# Ozone flux to resist through a decomposing liquid film

**Student:** A film of ozonated water lies on photoresist, with ozone gas above it. Let $C_s$ be the dissolved ozone concentration at the top of the film, and let the resist consume ozone at a rate proportional to concentration, with surface rate constant $k_s$. Why isn't the flux to the resist just $k_sC_s$?

**Lecturer:** Because the resist reacts with the ozone next to it, and that concentration has to be found. It depends on diffusion through the film and on decay inside the film. Let me state the premises.

1. The film is flat, uniform along the wafer and of fixed thickness $\delta$. The coordinate $z$ runs from the gas side, $z=0$, to the resist surface, $z=\delta$. Liquid does not move along $z$.
2. Ozone diffuses by Fick's law with constant diffusivity $D$. Its flux, counted positive towards the resist, is $N=-D\,\partial C/\partial z$.
3. Ozone decays in the liquid at the rate $kC$ per volume, with constant $k>0$.
4. The top concentration is held at $C(0)=C_s$.
5. The resist consumes ozone at the rate $k_sC(\delta)$ per area, with constant $k_s>0$. No other process removes ozone at that surface.

The quantity we want is $J=N(\delta)$, the ozone consumed by the resist per area and time.

**Student:** You allow no motion along $z$, but a rinsing film flows sideways. Doesn't that carry ozone away?

**Lecturer:** Under premise 1 the concentration is the same everywhere along the wafer. Sideways flow then brings as much ozone into any small volume as it takes out, so it drops out of the balance.

Take a slab between $z$ and $z+dz$. Per area, it gains $N(z)-N(z+dz)$ by diffusion and loses $kC\,dz$ by decay. Dividing by $dz$ and letting $dz\to0$ gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2}-kC .$$

In the steady state the left side vanishes:

$$D\,\frac{d^2C}{dz^2}=kC,\qquad C(0)=C_s,\qquad -D\,\frac{dC}{dz}\bigg|_{z=\delta}=k_sC(\delta).$$

## Does the film reach a steady state?

**Student:** You set the time derivative to zero because it is convenient. What tells me that the film goes there?

**Lecturer:** Let $u(z,t)$ be the difference between the actual profile and a steady one. The equations are linear, so $u$ obeys the same diffusion equation with decay. At the top both profiles equal $C_s$, hence $u(0,t)=0$. At the resist, $-D\,u_z(\delta,t)=k_su(\delta,t)$, where the subscript means a derivative. Multiply the equation for $u$ by $u$, integrate over the film and integrate the diffusion term by parts:

$$\frac{d}{dt}\int_0^\delta\frac{u^2}{2}\,dz=-k_su(\delta,t)^2-D\int_0^\delta u_z^2\,dz-k\int_0^\delta u^2\,dz .$$

Each term on the right is zero or negative, so the mean-square deviation cannot grow.

**Student:** Not growing is weaker than disappearing. How fast does it shrink?

**Lecturer:** We need a lower bound on the gradient term. Put $a=\pi/(2\delta)$ and start from a square:

$$0\le\int_0^\delta\left[u_z-a\cot(az)\,u\right]^2dz .$$

The cross term is $-a\cot(az)\,(u^2)_z$. Integrate it by parts. The boundary term vanishes at $z=\delta$ because $\cot(\pi/2)=0$. It vanishes at $z=0$ because $u^2$ goes to zero there as $z^2$, while the cotangent grows as $1/z$. What remains of the cross term is $-a^2\int u^2/\sin^2(az)\,dz$. Since $1/\sin^2-\cot^2=1$, the inequality becomes

$$\int_0^\delta u_z^2\,dz\ \ge\ \frac{\pi^2}{4\delta^2}\int_0^\delta u^2\,dz .$$

Insert this in the balance and drop the surface term, which is zero or negative. The root-mean-square deviation then falls at least as fast as $e^{-\Gamma t}$, with

$$\Gamma=k+\frac{\pi^2D}{4\delta^2}.$$

So the profile approaches the steady one in the mean-square sense, even when $k$ is small, because diffusion alone contributes the second term.

## Solving for the profile

**Student:** Fine, steady state. The equation has exponential solutions. May I take $C=C_se^{-\kappa z}$ with $\kappa=\sqrt{k/D}$? It satisfies the equation and has the right value at the top.

**Lecturer:** Test it at the resist. Its flux there is $D\kappa C(\delta)$, and the resist demands $k_sC(\delta)$. The two agree if $k_s=D\kappa=\sqrt{kD}$, and disagree for every other $k_s$. A second-order equation has two free constants, and we need both to meet both boundary conditions.

Measure distance from the resist, $s=\delta-z$. Two derivatives with respect to $s$ equal two derivatives with respect to $z$, so $d^2C/ds^2=\kappa^2C$. The functions $\cosh\kappa s$ and $\sinh\kappa s$ solve this and are linearly independent. The general solution is therefore

$$C=A\cosh\kappa s+B\sinh\kappa s .$$

At the resist, $s=0$, this gives $C(\delta)=A$. Because $dC/dz=-dC/ds$, the flux there is

$$J=D\,\frac{dC}{ds}\bigg|_{s=0}=D\kappa B .$$

The surface reaction requires $D\kappa B=k_sA$, so $B=k_sA/(D\kappa)$.

**Student:** That leaves $A$, which is the unknown concentration at the resist.

**Lecturer:** The top fixes it. There $s=\delta$. Define two dimensionless numbers,

$$\phi=\kappa\delta=\delta\sqrt{\frac kD},\qquad \beta=\frac{k_s\delta}{D},$$

so that $k_s/(D\kappa)=\beta/\phi$. The condition at the top reads

$$C_s=A\,G,\qquad G=\cosh\phi+\beta\,\frac{\sinh\phi}{\phi}.$$

Since $G>0$, there is one value of $A$, namely $C_s/G$, and hence one steady profile:

$$C(z)=\frac{C_s}{G}\left[\cosh\kappa(\delta-z)+\frac{\beta}{\phi}\sinh\kappa(\delta-z)\right].$$

The flux is $J=k_sA$, or

$$\boxed{J=\frac{k_sC_s}{\cosh\phi+\dfrac{k_s\delta}{D}\,\dfrac{\sinh\phi}{\phi}}}$$

**Student:** Let me check it against my exponential. With $k_s=\sqrt{kD}$ we have $\beta=\phi$, so the denominator is $\cosh\phi+\sinh\phi=e^{\phi}$. The flux is $k_sC_se^{-\phi}$, as my profile says.

**Lecturer:** Yes. Your profile is the member of the family with $\beta=\phi$.

## A resist that reacts instantly

**Student:** Now I make the resist extremely reactive. The numerator contains $k_s$, so doesn't the flux go to infinity?

**Lecturer:** The denominator contains $k_s$ too. Divide $C_s$ by $J$:

$$\frac{C_s}{J}=\frac{\cosh\phi}{k_s}+\frac{\sinh\phi}{\sqrt{kD}},$$

where I used $\delta/(D\phi)=1/\sqrt{kD}$. As $k_s\to\infty$ with the other parameters fixed, the first term vanishes and the second stays. Therefore

$$J_\infty=\frac{C_s\sqrt{kD}}{\sinh\phi}.$$

The concentration at the resist, $C_s/G$, goes to zero in this limit, while its product with $k_s$ stays finite.

**Student:** I would like to see that without a product of infinity and zero.

**Lecturer:** Then impose $C(\delta)=0$ from the start. This removes the hyperbolic cosine, and the top condition gives $C=C_s\sinh(\kappa s)/\sinh\phi$. Its slope at $s=0$ is $\kappa C_s/\sinh\phi$. Multiplication by $D$ gives $C_s\sqrt{kD}/\sinh\phi$ again.

**Student:** If I had kept my single exponential for this wall, I'd have written $C_s\sqrt{kD}\,e^{-\phi}$. How wrong is that?

**Lecturer:** Take the ratio:

$$\frac{J_\infty}{C_s\sqrt{kD}\,e^{-\phi}}=\frac{e^{\phi}}{\sinh\phi}=\frac{2}{1-e^{-2\phi}}>2 .$$

The single exponential gives less than half of the flux for every $\phi>0$. It misses the steeper gradient that a zero concentration at the resist imposes.

## What slow decay changes

**Student:** In acidified water I would take $k$ to be small. But the instant-reaction formula has $\sqrt{k}$ in the numerator. Does the flux vanish when the decay stops?

**Lecturer:** No, because $\sinh\phi$ vanishes along with it. For small $\phi$, $\sinh\phi/\phi\to1$, so $J_\infty\to DC_s/\delta$, the flux of plain diffusion to a perfect sink. In the general formula $\cosh\phi\to1$ as well, and the flux without decay is

$$J_{k=0}=\frac{k_sC_s}{1+\beta},\qquad\text{or}\qquad \frac{C_s}{J_{k=0}}=\frac1{k_s}+\frac{\delta}{D}.$$

The surface reaction and the film act as two resistances in series.

**Student:** Then I can shortcut the decay. Diffusion across $\delta$ has a characteristic time $\delta^2/(2D)$. Why not multiply $J_{k=0}$ by the survival factor $e^{-k\delta^2/(2D)}=e^{-\phi^2/2}$?

**Lecturer:** Compare the first corrections. The power series are

$$\cosh\phi=1+\frac{\phi^2}{2}+\dots,\qquad\frac{\sinh\phi}{\phi}=1+\frac{\phi^2}{6}+\dots,$$

and therefore

$$G=1+\beta+\phi^2\left(\frac12+\frac{\beta}{6}\right)+O(\phi^4).$$

At fixed $\beta$ the flux ratio is

$$\frac{J}{J_{k=0}}=\frac{1+\beta}{G}=1-\frac{3+\beta}{6(1+\beta)}\,\phi^2+O(\phi^4).$$

The coefficient of $\phi^2$ falls from $1/2$ at $\beta\to0$ to $1/6$ at $\beta\to\infty$. Your factor has the coefficient $1/2$, so it matches the first correction in the limit of a weakly reacting resist. For a strongly reacting one it overstates that correction by a factor of three.

**Student:** So one survival factor depending on $\phi$ alone can't do the job?

**Lecturer:** Right, because the coefficient depends on $\beta$. Notice also that every term after the first in the two power series is positive for $\phi>0$. Hence $G$ rises steadily with $\phi$, and decay lowers the flux to the resist whatever the value of $\beta$.

The comparison of your survival factor with the full ratio $J/J_{k=0}=(1+\beta)/G$ is plotted here against $\phi$, with $\beta$ held fixed at 1 and in the limits $\beta\to0$ and $\beta\to\infty$. Your factor follows the curve for $\beta\to0$ while $\phi$ is small, then drops below it. The curves for larger $\beta$ lie higher, so your factor misses them by more.

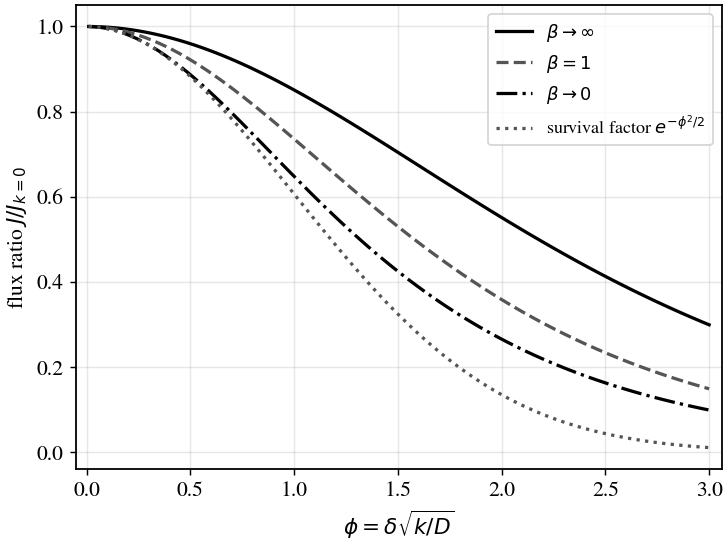

**Student:** If decay is slow, does the film thickness stop mattering?

**Lecturer:** Differentiate the total resistance with respect to thickness, at fixed $k$, $D$ and $k_s$:

$$\frac{d}{d\delta}\left(\frac{C_s}{J}\right)=\frac{\kappa\sinh\phi}{k_s}+\frac{\cosh\phi}{D}.$$

Both terms are positive, so a thicker film passes less ozone. As $k\to0$ the first term vanishes and the second becomes $1/D$. Thickness still costs flux, through diffusion alone.

## Uptake at the top is a different flux

**Student:** Suppose I measure how much ozone the film takes up from the gas. In a steady state, isn't that the flux to the resist?

**Lecturer:** Not with decay. Integrate the steady equation over the film. With $J_0=N(0)$ for the uptake,

$$J_0=J+k\int_0^\delta C\,dz .$$

The integral is positive, so the uptake exceeds what the resist receives. To find the share that arrives, differentiate the profile at $z=0$:

$$J_0=\frac{D\kappa C_s}{G}\left(\sinh\phi+\frac{\beta}{\phi}\cosh\phi\right).$$

Write the resist flux as $J=D\beta C_s/(\delta G)$ and divide. The factors $DC_s/G$ cancel, and $\kappa\delta=\phi$ leaves

$$\frac{J}{J_0}=\frac{1}{\cosh\phi+(\phi/\beta)\sinh\phi}.$$

**Student:** Here a small $\beta$ makes the share small, while before it made the flux correction at most $\phi^2/2$. Isn't that a contradiction?

**Lecturer:** The denominators differ. The earlier ratio compares the resist flux with its own value at $k=0$. This one compares it with the uptake. For small $\phi$ at fixed $\beta$, the share lost in the liquid is

$$1-\frac{J}{J_0}=\phi^2\left(\frac12+\frac1\beta\right)+O(\phi^4).$$

A weakly reacting resist draws little ozone, yet the film above it stays filled and keeps decaying. The ratio of the loss to the flux drawn is $(J_0-J)/J=\cosh\phi-1+(\phi/\beta)\sinh\phi$, which at fixed $\phi$ grows without bound as $\beta\to0$.

## Acidified ozonated water: a worked case

**Student:** Let me have numbers for acidified water with slow decay.

**Lecturer:** We take a model film of thickness $\delta=$ 50 µm. All the other parameters are assumed: $D=$ 2 × 10⁻⁹ m²/s, $C_s=$ 0.4 mol/m³, $k_s=$ 10⁻⁴ m/s and $k=$ 0.001 s⁻¹. Acidity enters this model through the small value of $k$. The results belong to the model, not to a particular resist or bath.

The dimensionless numbers are

- $\phi=\delta\sqrt{k/D}=$ 0.0354,
- $\beta=k_s\delta/D=$ 2.50.

Here $\phi^2$ is below $1/100$, which is what slow decay means for this film. The denominator is $G=$ 3.5011, and the flux to the resist is

$J=k_sC_s/G=$ 1.14 × 10⁻⁵ mol/(m² s).

That is 6.88 ozone molecules per square nanometre and second. The concentration at the resist is 0.114 mol/m³.

**Student:** And your steady state? I don't want to wait an hour for it.

**Lecturer:** The bound gives $1/\Gamma=$ 0.506 s. In each such interval the root-mean-square deviation falls at least by a factor $e$.

**Student:** How much of the flux does the decay cost?

**Lecturer:** Relative to the same film with $k=0$, the flux is lower by 0.033 %. The share of the uptake that decays in the liquid is 0.11 %. The second figure is larger because the uptake itself rises above $J_{k=0}$ when decay is switched on.

**Student:** Then what limits the flux here, if not decay?

**Lecturer:** Compare the two terms of $C_s/J$. The film term makes up 71.4 % of the total, and the surface term the rest, so diffusion across the film is the larger resistance. An instantly reacting resist under the same film would receive $J_\infty=$ 1.60 × 10⁻⁵ mol/(m² s).

**Student:** And how fast would the decay have to be before it halved the flux?

**Lecturer:** Set $G=2(1+\beta)$. Since $G$ rises steadily with $\phi$, there is one solution, $\phi=$ 1.76. With $k=\phi^2D/\delta^2$ this means $k=$ 2.48 s⁻¹, which is 2500 times the assumed decay constant.